\section*{Question}

Light from a field-plated gallium nitride transistor is collected through the substrate. The recorded spectrum is divided by the spectral transmission of the optical path. Near a photon energy $E_0$ the corrected photon flux per unit photon energy is modelled by
\begin{equation}
\Phi(E)=C\,E^{p}\,e^{-E/kT},\qquad E>0,
\label{eq:model}
\end{equation}
where $k$ is Boltzmann's constant, $T>0$ is the electron temperature, $p$ is a real constant, and $C>0$ does not depend on $E$. An analyst omits the factor $E^{p}$, plots $\ln\Phi$ against $E$, and assigns to the slope near $E_0$ an apparent temperature $T_a$ through
\begin{equation}
\frac{1}{kT_a}=-\left.\frac{d\ln\Phi}{dE}\right|_{E_0}.
\label{eq:def}
\end{equation}

\begin{enumerate}
\item[(a)] State what the transmission correction must achieve. [2 marks]
\item[(b)] Derive $T_a$ by differentiation, and find when it lies above or below $T$. [5 marks]
\item[(c)] Derive the same result from photon counts in two adjacent energy bands, without differentiating the spectrum. [7 marks]
\item[(d)] State what each route assumes. [3 marks]
\item[(e)] Evaluate the error for a model device, and show how two slopes yield both $p$ and $T$. [5 marks]
\item[(f)] Find how the exponent changes when another spectral quantity is plotted. [3 marks]
\end{enumerate}

\section*{Solution}

\subsection*{(a) Transmission correction}

Let $\tau(E)$ be the product of all energy-dependent factors between emission and count: substrate transmission, interface losses, reflection at the field plate, optics and detector response. The recorded photon spectrum is then
\begin{equation}
D(E)=\tau(E)\,\Phi(E).
\label{eq:recorded}
\end{equation}
Division by an estimate $\tau_c(E)$ gives $\rho(E)\Phi(E)$, with $\rho=\tau/\tau_c$. Its logarithmic slope is
\begin{equation}
\frac{d}{dE}\ln(\rho\Phi)=\frac{d\ln\Phi}{dE}+\frac{d\ln\rho}{dE}.
\label{eq:residual}
\end{equation}
The slope at $E_0$ therefore belongs to the emission if $d\ln\rho/dE=0$ there. An energy-independent factor $\rho$ satisfies this condition, because it changes $C$ and leaves the slope unchanged. From here on, $\rho$ is taken to be constant throughout the energy interval used.

\subsection*{(b) First derivation: the local derivative}

The logarithm of \eqref{eq:model}, with $E$ measured in a fixed energy unit, is
\begin{equation}
\ln\Phi=\ln C+p\ln E-\frac{E}{kT}.
\label{eq:log}
\end{equation}
A change of energy unit adds a constant to the right-hand side and does not affect the slope. Differentiation term by term gives
\begin{equation}
\frac{d\ln\Phi}{dE}=\frac{p}{E}-\frac{1}{kT}.
\label{eq:slope}
\end{equation}
Evaluation at $E_0$ and insertion in \eqref{eq:def} give
\begin{equation}
\boxed{\frac{1}{kT_a}=\frac{1}{kT}-\frac{p}{E_0}}
\label{eq:result}
\end{equation}
For $E_0\neq pkT$ this can be solved for the apparent temperature:
\begin{equation}
T_a=\frac{T}{1-pkT/E_0}.
\label{eq:Ta}
\end{equation}

The sign of the error follows from the denominator.

\begin{itemize}
\item If $p>0$ and $E_0>pkT$, the denominator lies between 0 and 1, so $T_a>T$.
\item If $p=0$, the denominator is 1, so $T_a=T$.
\item If $p<0$, the denominator exceeds 1, so $0<T_a<T$.
\end{itemize}

The condition $E_0>pkT$ in the first case has a direct meaning. By \eqref{eq:slope}, for $p>0$ the spectrum rises below $E=pkT$, has its maximum there, and falls above it. At the maximum the slope is zero and no finite $T_a$ exists. Below the maximum, \eqref{eq:Ta} gives a negative $T_a$. The statement that a positive exponent raises the apparent temperature thus refers to the falling side of the spectrum.

Subtracting 1 from $T_a/T$ gives the relative error:
\begin{equation}
\frac{T_a-T}{T}=\frac{pkT/E_0}{1-pkT/E_0}=\frac{p\,kT_a}{E_0}.
\label{eq:relative}
\end{equation}
If $p$ is known, the electron temperature follows from the apparent one by solving \eqref{eq:result} for $T$:
\begin{equation}
T=\frac{T_a}{1+p\,kT_a/E_0}.
\label{eq:correct}
\end{equation}

\subsection*{(c) Second derivation: counts in two adjacent bands}

Choose a band width $w$ with $0<w<E_0$. Up to a common factor for area and exposure time, the corrected counts just below and just above $E_0$ are
\begin{equation}
N_-=\int_{E_0-w}^{E_0}\Phi(E)\,dE,\qquad
N_+=\int_{E_0}^{E_0+w}\Phi(E)\,dE.
\label{eq:counts}
\end{equation}

\textbf{Slope from counts.} For a pure exponential $Ae^{-bE}$, shifting the integration variable by $w$ multiplies the integrand by $e^{-bw}$. Hence $N_+/N_-=e^{-bw}$ for every allowed $w$. The analyst who omits the prefactor therefore obtains from the two counts the inverse energy
\begin{equation}
b_w=\frac{1}{w}\ln\frac{N_-}{N_+}.
\label{eq:bw}
\end{equation}
The band centres are a distance $w$ apart, so $-b_w$ is the difference of the logarithmic band counts divided by the difference of the central energies. It is a logarithmic slope taken over a finite interval. The corresponding apparent temperature $T_w$ is defined by $1/(kT_w)=b_w$, and its limit for $w\to0$ is the apparent temperature at $E_0$.

\textbf{Shift of the upper band.} Put $E=\varepsilon+w$ in the integral for $N_+$. The new variable runs over the lower band, and
\begin{align}
N_+&=\int_{E_0-w}^{E_0}C(\varepsilon+w)^p e^{-(\varepsilon+w)/kT}\,d\varepsilon \nonumber\\
&=e^{-w/kT}\int_{E_0-w}^{E_0}\left(1+\frac{w}{\varepsilon}\right)^{p}\Phi(\varepsilon)\,d\varepsilon.
\label{eq:shift}
\end{align}
Define the mean of the bracket over the photons in the lower band:
\begin{equation}
M_w=\frac{1}{N_-}\int_{E_0-w}^{E_0}\left(1+\frac{w}{\varepsilon}\right)^{p}\Phi(\varepsilon)\,d\varepsilon.
\label{eq:mean}
\end{equation}
Then $N_+=N_-e^{-w/kT}M_w$, and \eqref{eq:bw} becomes
\begin{equation}
b_w=\frac{1}{kT}-\frac{1}{w}\ln M_w.
\label{eq:bwM}
\end{equation}
The whole effect of the prefactor is contained in $M_w$.

\textbf{Bounds for the mean.} In the lower band $E_0-w\le\varepsilon\le E_0$, hence
\begin{equation}
1+\frac{w}{E_0}\le1+\frac{w}{\varepsilon}\le1+\frac{w}{E_0-w}.
\label{eq:bracket}
\end{equation}
Let $p>0$. Raising to the power $p$ preserves the order, and a mean with positive weights lies between the bounds of its terms. Taking logarithms gives
\begin{equation}
p\ln\!\left(1+\frac{w}{E_0}\right)\le\ln M_w\le
p\ln\!\left(1+\frac{w}{E_0-w}\right).
\label{eq:logbounds}
\end{equation}
For $x>0$ the logarithm is $\ln(1+x)=\int_0^x dt/(1+t)$. The integrand lies between $1/(1+x)$ and 1, so
\begin{equation}
\frac{x}{1+x}\le\ln(1+x)\le x.
\label{eq:elementary}
\end{equation}
Use the left inequality with $x=w/E_0$ and the right one with $x=w/(E_0-w)$. Division by $w$ and use of \eqref{eq:bwM} yield
\begin{equation}
\frac{p}{E_0+w}\le\frac{1}{kT}-b_w\le\frac{p}{E_0-w},\qquad p>0.
\label{eq:squeeze}
\end{equation}
For $p<0$ both the power and the multiplication by $p$ reverse the order. The same steps give
\begin{equation}
\frac{p}{E_0-w}\le\frac{1}{kT}-b_w\le\frac{p}{E_0+w},\qquad p<0.
\label{eq:squeezeneg}
\end{equation}
For $p=0$, $M_w=1$ and $b_w=1/(kT)$.

\textbf{Narrow bands.} As $w\to0$, both outer members tend to $p/E_0$. The middle member is enclosed between them, so
\begin{equation}
\lim_{w\to0}b_w=\frac{1}{kT}-\frac{p}{E_0}.
\label{eq:limit}
\end{equation}
With $1/(kT_a)$ for the limit on the left, this is \eqref{eq:result}.

The bounds also fix the sign of the error for finite bands. For $p>0$ they give $b_w<1/(kT)$. If in addition $E_0-w>pkT$, the upper bound in \eqref{eq:squeeze} gives $b_w>0$, and therefore $T_w>T$. For $p<0$ they give $b_w>1/(kT)>0$, and therefore $0<T_w<T$ without a further condition.

\subsection*{(d) What each route assumes}

\textbf{Both routes} assume that the collected light has one temperature $T$ and one exponent $p$ in the energy interval used, that $C$ is independent of energy there, and that the remaining transmission factor $\rho$ is constant there. A finite apparent temperature requires $E_0\neq pkT$; a positive one requires $E_0>pkT$.

\textbf{The first route} assumes that the corrected spectrum is available as a differentiable function at $E_0$ and that \eqref{eq:model} holds in some open interval around $E_0$. It identifies the measured slope with the derivative at that point.

\textbf{The second route} assumes that $N_-$ and $N_+$ are mean counts free of noise and background, that both bands have the same width, and that the transmission is divided out at each energy before the counts are summed. The bounds at finite $w$ require \eqref{eq:model} throughout $E_0-w\le E\le E_0+w$. The limit requires it in some open interval around $E_0$. No derivative of $\Phi$ is used.

The two definitions of the slope agree for any positive flux that is differentiable at $E_0$. In that case
\begin{equation}
N_\pm=w\,\Phi(E_0)\pm\frac{w^2}{2}\Phi'(E_0)+o(w^2),
\label{eq:agree}
\end{equation}
so $\ln(N_-/N_+)/w$ tends to $-\Phi'(E_0)/\Phi(E_0)$, which is the right-hand side of \eqref{eq:def}.

\subsection*{(e) Model device}

Take $E_0=2$ eV and $w=0.2$ eV, an assumed electron temperature $T=2500$ K, and two assumed exponents, $p=1$ and $p=-1$. The thermal energy is $kT=0.215$ eV. For $p=1$ this is also the energy of the spectral maximum, and it lies below $E_0-w$, so the condition for a positive apparent temperature is met. Equation \eqref{eq:Ta} and the counts \eqref{eq:counts} give:

\begin{center}
\begin{tabular}{lcc}
 & $p=1$ & $p=-1$\\ \hline
$T_a$ from the local slope (K) & 2802 & 2257\\
$T_w$ from the two bands (K) & 2805 & 2255
\end{tabular}
\end{center}

The local slope overstates the model temperature by 12.1\,\% for $p=1$ and understates it by 9.72\,\% for $p=-1$. The overstatement is the larger of the two, as \eqref{eq:relative} requires: the error is proportional to $|p|\,T_a$, and $T_a$ is higher for the positive exponent.

For $p=1$ the three members of \eqref{eq:squeeze} are, in $\mathrm{eV}^{-1}$,
\begin{equation}
0.455<0.504<0.556.
\label{eq:numbers}
\end{equation}

\textbf{Two slopes.} Let $T_1$ and $T_2$ be the apparent temperatures at two different energies $E_1$ and $E_2$ within the range of \eqref{eq:model}. Subtracting the two forms of \eqref{eq:result} eliminates $T$:
\begin{equation}
p=\frac{1/(kT_2)-1/(kT_1)}{1/E_1-1/E_2}.
\label{eq:findp}
\end{equation}
Multiplying each form by its own energy gives $E_i/(kT_i)=E_i/(kT)-p$. Subtraction now eliminates $p$:
\begin{equation}
\frac{1}{kT}=\frac{E_2/(kT_2)-E_1/(kT_1)}{E_2-E_1}.
\label{eq:findT}
\end{equation}
For the model with $p=1$, the apparent temperature at $E_1=1.5$ eV is 2919 K, and at $E_2=2$ eV it is 2802 K. Inserted in \eqref{eq:findp} and \eqref{eq:findT}, these values return $p=1$ and $T=2500$ K. A difference between the two apparent temperatures is thus produced by the prefactor at one common electron temperature.

The apparent temperature $T_a$ from \eqref{eq:Ta} is plotted against the photon energy $E_0$ at which the slope is taken, for $p=1$ and $p=-1$, with the electron temperature held at $T=2500$ K. Both curves approach $T$ as $E_0$ increases, from above for $p=1$ and from below for $p=-1$.

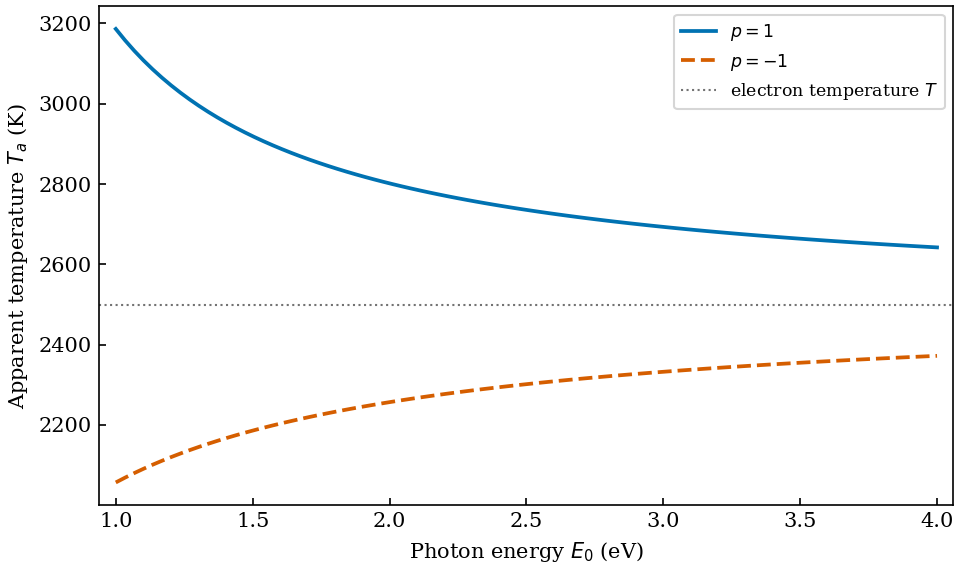

\subsection*{(f) Other spectral quantities}

Each photon carries the energy $E$. The radiant power per unit photon energy is therefore $E\Phi$, and its exponent is $p+1$.

For a spectrum per unit vacuum wavelength $\lambda$, use $E=hc/\lambda$, where $h$ is Planck's constant and $c$ the speed of light. The photon flux per unit wavelength is
\begin{equation}
\Phi_\lambda=\Phi\left|\frac{dE}{d\lambda}\right|
=\Phi\,\frac{hc}{\lambda^2}=\Phi\,\frac{E^2}{hc}.
\label{eq:wavelength}
\end{equation}
Its exponent is $p+2$, and that of the radiant power per unit wavelength is $p+3$. If the logarithm of any of these quantities is plotted against $E$, result \eqref{eq:result} applies with the new exponent in place of $p$. For the model with $p=-1$ the apparent temperatures at $E_0$ are:

\begin{center}
\begin{tabular}{lcc}
Plotted quantity & Exponent & $T_a$ (K)\\ \hline
Photon flux per unit energy & $-1$ & 2257\\
Power per unit energy & $0$ & 2500\\
Photon flux per unit wavelength & $1$ & 2802\\
Power per unit wavelength & $2$ & 3186
\end{tabular}
\end{center}

The electron temperature is the same in all four rows. In the second row the photon energy cancels the prefactor $E^{-1}$, so the apparent and electron temperatures coincide. An exponent used in \eqref{eq:correct} must therefore refer to the same spectral quantity as the plotted data.